\section*{Premises and conventions}

I want the dipole moment that spin--orbit coupling creates between a triplet sublevel and a singlet ground state, and from it the rate of spontaneous emission. I use Hartree atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$, in which $c$ is the inverse of the fine-structure constant. The results hold under three premises.

\begin{enumerate}
\item The nuclei are fixed and the number of electrons is even. The Hamiltonian is $H=H_0+V$, where $H_0$ is spin-free and $V$ is an effective one-electron spin--orbit operator,
\begin{equation}
V=\sum_i \mathbf h(i)\cdot\mathbf s(i),\qquad \mathbf h=\sum_A \xi_A(r_A)\,\mathbf l_A .
\label{eq:V}
\end{equation}
Here $\mathbf l_A$ is the orbital angular momentum about nucleus $A$ and $\xi_A$ is a real radial function.
\item The ground state of $H_0$ is a nondegenerate singlet $S_0$ of energy $E_0$. The emitting triplet has energy $E_T$, which no other term shares. The matrix elements of $V$ are small compared with the gaps between the levels they connect, and I keep the lowest nonvanishing order in $V$.
\item The system radiates into the vacuum at a wavelength long compared with its size, and the coupling to the field is weak. I therefore use the electric dipole interaction and the golden rule. The dipole operator is $\boldsymbol\mu=-\sum_i\mathbf r_i+\sum_A Z_A\mathbf R_A$.
\end{enumerate}

I write $S_j$ for the singlet eigenstates of $H_0$, with energies $E^S_j$, and $T_m$ for the triplet eigenstates, with energies $E^T_m$. The index $m$ counts every sublevel separately, and sums include any continuum. The sublevels of the emitting triplet are $T_u$, and $\omega_T=E_T-E_0$. Because they are degenerate, I choose them as the limits of eigenstates of $H$ when $V$ is scaled to zero. In both applications below, symmetry fixes this choice.

Two selection rules follow from the form of the operators. Since $\boldsymbol\mu$ commutes with the total spin, it has no elements between states of different spin, so $\langle S_0|\boldsymbol\mu|T_u\rangle=0$. Since $V$ is a tensor of rank one in spin space, the triangle rule of the Wigner--Eckart theorem makes it connect a singlet with triplets and with no other multiplicity.

\section*{The transition dipole}

Let $|a\rangle$ be an eigenstate of $H_0$, and take its first-order correction $|a^{(1)}\rangle$ orthogonal to it, so that the norm changes at second order. The first-order part of the Schr\"odinger equation is
\begin{equation}
(E_a-H_0)|a^{(1)}\rangle=(V-E_a^{(1)})|a\rangle .
\end{equation}
Projecting on an eigenstate $|b\rangle$ of different energy removes $E_a^{(1)}$ and gives
\begin{equation}
\langle b|a^{(1)}\rangle=\frac{\langle b|V|a\rangle}{E_a-E_b}.
\end{equation}
I apply this to both ends of the transition and mark the perturbed states with a tilde. Through first order,
\begin{equation}
|\tilde T_u\rangle=|T_u\rangle+\sum_j|S_j\rangle\frac{\langle S_j|V|T_u\rangle}{E_T-E^S_j}+|\chi_u\rangle ,
\end{equation}
\begin{equation}
\langle\tilde S_0|=\langle S_0|+\sum_m\frac{\langle S_0|V|T_m\rangle}{E_0-E^T_m}\langle T_m| .
\end{equation}
The first-order vector $|\chi_u\rangle$ collects the triplet and quintet admixtures, including any from the other sublevels of the emitting triplet. In the bra I have used that $V$ is Hermitian.

Now I form $\mathbf M_u=\langle\tilde S_0|\boldsymbol\mu|\tilde T_u\rangle$. The zeroth-order term vanishes by the spin rule, and so does $\langle S_0|\boldsymbol\mu|\chi_u\rangle$. The product of two corrections is of second order. What remains at first order is
\begin{equation}
\begin{aligned}
\mathbf M_u={}&\sum_j\frac{\langle S_0|\boldsymbol\mu|S_j\rangle\langle S_j|V|T_u\rangle}{E_T-E^S_j}\\
&+\sum_m\frac{\langle S_0|V|T_m\rangle\langle T_m|\boldsymbol\mu|T_u\rangle}{E_0-E^T_m}.
\end{aligned}
\label{eq:M}
\end{equation}
This is intensity borrowing. The first sum takes amplitude from singlet--singlet transitions, because the triplet has acquired singlet character. The second takes it from triplet--triplet transitions, because the ground state has acquired triplet character. The amplitudes are added before squaring, so their relative phases matter.

The first sum includes $j=0$, and the second includes the emitting triplet itself. For a spatially nondegenerate triplet, $\langle T_v|\boldsymbol\mu|T_u\rangle=\delta_{uv}\boldsymbol\mu_{TT}$, with $\boldsymbol\mu_{TT}$ its permanent dipole. The two terms then share the factor $\langle S_0|V|T_u\rangle$ and have the denominators $+\omega_T$ and $-\omega_T$. With $\boldsymbol\mu_{00}$ the permanent dipole of the ground state, they combine to
\begin{equation}
\mathbf M_u^{\rm perm}=\frac{(\boldsymbol\mu_{00}-\boldsymbol\mu_{TT})\,\langle S_0|V|T_u\rangle}{\omega_T}.
\label{eq:perm}
\end{equation}
A shift of the origin adds a constant vector to $\boldsymbol\mu$, proportional to the net charge. A constant has no off-diagonal elements and cancels in the difference in Eq.~\eqref{eq:perm}. Equation~\eqref{eq:M} is therefore independent of the origin, provided that both of these terms are kept.

\section*{The radiative rate}

I quantise the field in a periodic box of volume $L^3$. A mode of frequency $\omega$ and unit polarisation vector $\boldsymbol\epsilon$ has an electric field matrix element of magnitude $(2\pi\omega/L^3)^{1/2}$ between the vacuum and the one-photon state. The interaction $-\boldsymbol\mu\cdot\mathbf E$ thus has the squared matrix element $(2\pi\omega/L^3)|\boldsymbol\epsilon\cdot\mathbf M_u|^2$ for emission into that mode. For each polarisation, the number of modes in the interval $d\omega$ and the solid angle $d\Omega$ is $L^3\omega^2\,d\omega\,d\Omega/(2\pi c)^3$.

Energy conservation sets $\omega=\omega_T$. I may use the unperturbed frequency because $|\mathbf M_u|^2$ is already of second order in $V$, so that level shifts enter the rate at higher order. The golden rule gives
\begin{equation}
k_u=2\pi\,\frac{2\pi\omega_T}{L^3}\,\frac{L^3\omega_T^2}{(2\pi c)^3}\int d\Omega\sum_{\boldsymbol\epsilon}|\boldsymbol\epsilon\cdot\mathbf M_u|^2 .
\end{equation}
The two polarisations and the propagation direction $\hat{\mathbf q}$ form an orthonormal basis, and $\int\hat q_a\hat q_b\,d\Omega=(4\pi/3)\delta_{ab}$. Hence
\begin{equation}
\int d\Omega\sum_{\boldsymbol\epsilon}|\boldsymbol\epsilon\cdot\mathbf M_u|^2
=\int d\Omega\left(|\mathbf M_u|^2-|\hat{\mathbf q}\cdot\mathbf M_u|^2\right)
=\frac{8\pi}{3}|\mathbf M_u|^2 .
\end{equation}
The volume cancels, and each sublevel radiates to $S_0$ at the rate
\begin{equation}
k_u=\frac{4\omega_T^3}{3c^3}\,|\mathbf M_u|^2 .
\label{eq:k}
\end{equation}

The same moment fixes the strength of the triplet pole in the linear response. The isotropic polarisability of the ground state has the spectral form $\bar\alpha(\omega)=\sum_K f_K/(\omega_K^2-\omega^2)$, where $K$ runs over the excited eigenstates of $H$ and $f_K=\frac23\omega_K|\langle\tilde S_0|\boldsymbol\mu|K\rangle|^2$. For one sublevel this gives
\begin{equation}
f_u=\frac23\,\omega_T|\mathbf M_u|^2,\qquad k_u=\frac{2\omega_T^2}{c^3}\,f_u .
\label{eq:f}
\end{equation}

With populations $N_u$, the triplet emits $\sum_u k_uN_u$ photons per unit time in the transition to $S_0$. If, as a further premise, relaxation keeps the three sublevels of a spatially nondegenerate triplet equally populated, the total population decays radiatively to $S_0$ at the rate
\begin{equation}
\bar k=\frac13\sum_u k_u .
\label{eq:kbar}
\end{equation}
Since $\mathbf M_u$ is linear in $|T_u\rangle$, a unitary change of the three sublevels leaves $\sum_u|\mathbf M_u|^2$, and with it $\bar k$, unchanged.

\section*{One lending state: the $ns\,np$ atom}

I first evaluate Eq.~\eqref{eq:M} for two electrons outside closed shells. I restrict the states to the configurations $ns^2$ and $ns\,np$, with the same radial orbitals in all terms. The operator $\mathbf l$ annihilates an $s$ orbital, so $V|S_0\rangle=0$. This removes the second sum and the term $j=0$, and leaves $^1P_1$ as the lending state. Since $V$ commutes with the total angular momentum, the proper sublevels are labelled by $J$ and $M_J$. The levels $^3P_0$ and $^3P_2$ cannot mix with $^1P_1$ and borrow nothing.

Within $ns\,np$ the exchange terms of $V$ vanish, because the two orbitals are orthogonal and $\mathbf l$ does not connect them. I can therefore call the $p$ electron number 1 and write
\begin{equation}
V=\zeta\left[l_zs_{1z}+\tfrac12\left(l_+s_{1-}+l_-s_{1+}\right)\right],\qquad \zeta=\langle np|\xi|np\rangle .
\end{equation}
The spin functions I need are $\sigma=(\alpha\beta-\beta\alpha)/\sqrt2$, $\tau_0=(\alpha\beta+\beta\alpha)/\sqrt2$ and $\tau_+=\alpha\alpha$. With orbital states $|m_l\rangle$ in the Condon--Shortley convention, the two states with $J=M_J=1$ are
\begin{equation}
|^1P_1\rangle=|1\rangle\sigma,\qquad |^3P_1\rangle=\frac{|1\rangle\tau_0-|0\rangle\tau_+}{\sqrt2}.
\end{equation}
Using $s_{1z}\sigma=\tau_0/2$, $s_{1+}\sigma=-\tau_+/\sqrt2$, $l_-|1\rangle=\sqrt2\,|0\rangle$ and $l_+|1\rangle=0$, I find
\begin{equation}
V|^1P_1\rangle=\frac{\zeta}{2}\bigl(|1\rangle\tau_0-|0\rangle\tau_+\bigr)=\frac{\zeta}{\sqrt2}\,|^3P_1\rangle .
\end{equation}
By rotational invariance the coupling is the same for every $M_J$. Let $\omega_S$ be the excitation energy of the lending singlet and $\Delta=\omega_S-\omega_T$. Equation~\eqref{eq:M} makes the triplet moment $-\zeta/(\sqrt2\,\Delta)$ times the singlet moment. An oscillator strength is proportional to the frequency times the squared moment, so for $|\zeta|\ll|\Delta|$
\begin{equation}
f(^3P_1)=f(^1P_1)\,\frac{\omega_T}{\omega_S}\,\frac{\zeta^2}{2\Delta^2}.
\label{eq:atom}
\end{equation}
This holds for each $M_J$, and hence also when both strengths are summed over $M_J$.

\section*{A carbonyl model of the formaldehyde kind}

I take a planar molecule of symmetry $C_{2v}$ in the $yz$ plane, with carbon at $z=0$ and oxygen at $z=R$. The coordinates $x,y,z$ transform as $B_1,B_2,A_1$, and the rotations about these axes as $B_2,B_1,A_2$. The triplet spin function with zero spin projection on the axis $u$ transforms like the rotation about $u$.

For a triplet of spatial symmetry $A_2$, the sublevels $T_x,T_y,T_z$ then have the total symmetries $B_1,B_2,A_1$. These are all different, so $V$ does not mix them and they are the proper zeroth-order states. The ground state is $A_1$, so $\mathbf M_u$ must point along the axis $u$.

The model has four electrons in three orbitals, built from orthonormal atomic $p$ functions:
\begin{equation}
\begin{aligned}
n&=p_y^{\rm O},\\
\pi&=\cos\theta\;p_x^{\rm O}+\sin\theta\;p_x^{\rm C},\\
\pi^*&=\sin\theta\;p_x^{\rm O}-\cos\theta\;p_x^{\rm C}.
\end{aligned}
\end{equation}
I take the spin-adapted configurations as the eigenstates of $H_0$. The ground state is $\pi^2n^2$, the emitting state $T_1$ is the $A_2$ triplet $n\to\pi^*$, and $S$ denotes the $A_1$ singlet $\pi\to\pi^*$. The excitation energy of $S$ is $\omega_S=\omega_T+\Delta$, with $\Delta>0$.

I take the position operator to be diagonal in the atomic functions, with each function centred on its nucleus. The one-electron dipole $d=-z$ then has the elements
\begin{equation}
d_{nn}=-R,\qquad d_{\pi^*\pi^*}=-R\sin^2\theta,\qquad d_{\pi\pi^*}=-R\sin\theta\cos\theta .
\end{equation}
For the spin--orbit operator I keep $\mathbf h=\zeta\,\mathbf l$ among the oxygen functions and set its other elements to zero. Between $p_x$ and $p_y$ the components $l_x$ and $l_y$ vanish, while $l_zp_x=ip_y$. The nonzero elements of $h\equiv h_z$ are therefore
\begin{equation}
h_{n\pi}=i\zeta\cos\theta,\qquad h_{n\pi^*}=i\zeta\sin\theta
\end{equation}
and their Hermitian conjugates. In this model $V$ conserves $S_z$. The sublevels $T_x$ and $T_y$ are combinations of $S_z=\pm1$, so $\mathbf M_x=\mathbf M_y=0$.

To keep the relative sign of the remaining terms, I use second quantisation with $X^\pm_{pq}=a^\dagger_{p\alpha}a_{q\alpha}\pm a^\dagger_{p\beta}a_{q\beta}$. Apart from a constant in the dipole,
\begin{equation}
\mu_z=\sum_{pq}d_{pq}X^+_{pq},\qquad V=\frac12\sum_{pq}h_{pq}X^-_{pq},
\end{equation}
and the two excited states are
\begin{equation}
|S\rangle=\frac{X^+_{\pi^*\pi}|S_0\rangle}{\sqrt2},\qquad |T_z\rangle=\frac{X^-_{\pi^*n}|S_0\rangle}{\sqrt2}.
\end{equation}
The anticommutation rules give $[X^-_{pq},X^-_{rs}]=\delta_{qr}X^+_{ps}-\delta_{ps}X^+_{rq}$. Both $X^-_{n\pi}$ and $X^-_{n\pi^*}$ annihilate $S_0$, in which $n$ is full. It follows that $X^-_{n\pi}|T_z\rangle=-|S\rangle$ and $X^-_{n\pi^*}|T_z\rangle=\sqrt2\,|S_0\rangle$, so
\begin{equation}
\langle S|V|T_z\rangle=-\frac{i\zeta\cos\theta}{2},\qquad \langle S_0|V|T_z\rangle=\frac{i\zeta\sin\theta}{\sqrt2}.
\label{eq:soc}
\end{equation}
The two spins contribute equally to the singlet transition dipole, and the triplet differs from the ground state by one electron moved from $n$ to $\pi^*$. Thus
\begin{equation}
\begin{aligned}
\langle S_0|\mu_z|S\rangle&=\sqrt2\,d_{\pi\pi^*}=-\sqrt2\,R\sin\theta\cos\theta,\\
\mu_{00}-\mu_{TT}&=d_{nn}-d_{\pi^*\pi^*}=-R\cos^2\theta .
\end{aligned}
\label{eq:dip}
\end{equation}

No other state contributes to Eq.~\eqref{eq:M}. One-electron operators do not connect $S_0$ with double excitations. The singlet $n\to\pi^*$ is $A_2$ and has no dipole element with $S_0$, and the triplet $\pi\to\pi^*$ is not coupled to $S_0$ because $h_{\pi\pi^*}=0$. I insert Eqs.~\eqref{eq:soc} and \eqref{eq:dip} in the term of $S$, whose denominator is $-\Delta$, and in Eq.~\eqref{eq:perm}. The moment of $T_z$, directed along $z$, is
\begin{equation}
M_z=-\frac{i\zeta R\sin\theta\cos^2\theta}{\sqrt2}\left(\frac1\Delta+\frac1{\omega_T}\right).
\label{eq:Mz}
\end{equation}
The first term is borrowed from $\pi\to\pi^*$ and the second comes from the change of permanent dipole. They have the same phase, and the bracket equals $\omega_S/(\Delta\,\omega_T)$. Equations~\eqref{eq:k} and \eqref{eq:f} now give
\begin{equation}
k_z=\frac{2\zeta^2R^2\sin^2\theta\cos^4\theta}{3c^3}\,\frac{\omega_T\,\omega_S^2}{\Delta^2},\qquad
f_z=f_S\,\frac{\omega_S}{\omega_T}\,\frac{\zeta^2\cos^2\theta}{4\Delta^2},
\label{eq:kz}
\end{equation}
where $f_S=\frac43\omega_SR^2\sin^2\theta\cos^2\theta$ is the oscillator strength of $S$. The frequency ratio is inverted relative to Eq.~\eqref{eq:atom}, because the permanent dipoles multiply the borrowed amplitude by $\omega_S/\omega_T$.

\section*{Numerical illustration}

All parameters are assumed, so the results belong to the model and are not data for formaldehyde. I take $R=1.2$~\AA, $\cos^2\theta=0.6$, $\zeta=20$~meV, $\omega_T=3$~eV and $\omega_S=8$~eV.

The couplings in Eq.~\eqref{eq:soc} have magnitudes $7.75$~meV and $8.94$~meV. Divided by their gaps $\Delta$ and $\omega_T$, they give mixing amplitudes of $0.00155$ and $0.00298$, both below one hundredth, in keeping with the second premise. The singlet transition dipole has magnitude $3.99$~D, with $f_S=0.484$, and the permanent dipoles differ by $3.46$~D.

The two terms of Eq.~\eqref{eq:Mz} contribute $0.00619$~D and $0.0103$~D, so that $|M_z|=0.0165$~D. The permanent-dipole term is the larger one, and omitting it would multiply the rate by $(\omega_T/\omega_S)^2=0.141$.

The permanent-dipole term dominates for a low triplet and the term borrowed from $\pi\to\pi^*$ for a triplet near $S$, as the figure shows. I plot their magnitudes and the sum $|M_z|$ against $\omega_T$, holding $\omega_S=8$~eV, $\zeta=20$~meV, $R=1.2$~\AA\ and $\cos^2\theta=0.6$ fixed. Having the same phase, the two terms never cancel, and $|M_z|$ passes through a shallow minimum where they are equal, at $\omega_T=\omega_S/2=4.0$~eV.

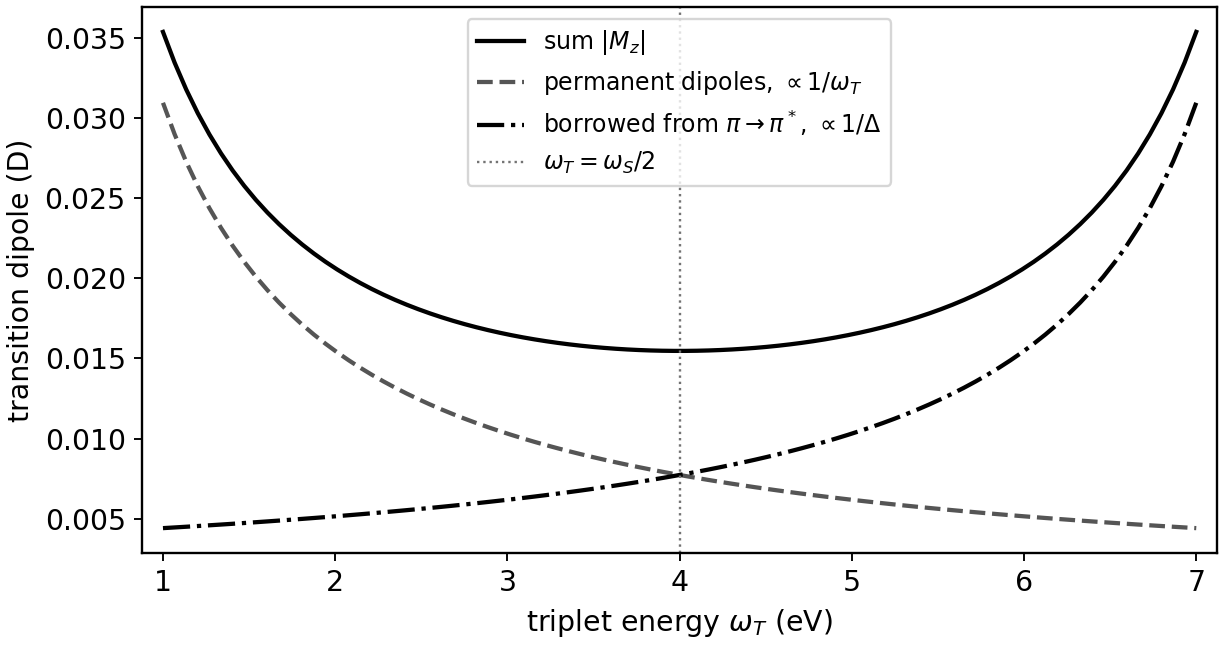

To check the first-order treatment, I diagonalise $H$ among the states of total symmetry $A_1$. These are $S_0$, $T_z$, $S$ and three doubly excited configurations, which I place at an assumed $12$~eV above $S_0$. The dipole element between the two lowest eigenvectors agrees with $|M_z|$ to better than one part in a thousand.

Equation~\eqref{eq:kz} gives the oscillator strength $f_z=3.10 \times 10^{-6}$ and the sublevel rate
\begin{equation}
k_z=1.21\ \mathrm{ms}^{-1},\qquad 1/k_z=0.827\ \mathrm{ms},
\end{equation}
while $k_x=k_y=0$. The phosphorescence of the model is thus polarised along the C--O axis. With the three sublevels kept equally populated, Eq.~\eqref{eq:kbar} gives $\bar k=k_z/3$, and the radiative lifetime of the triplet for emission to $S_0$ is $2.48$~ms.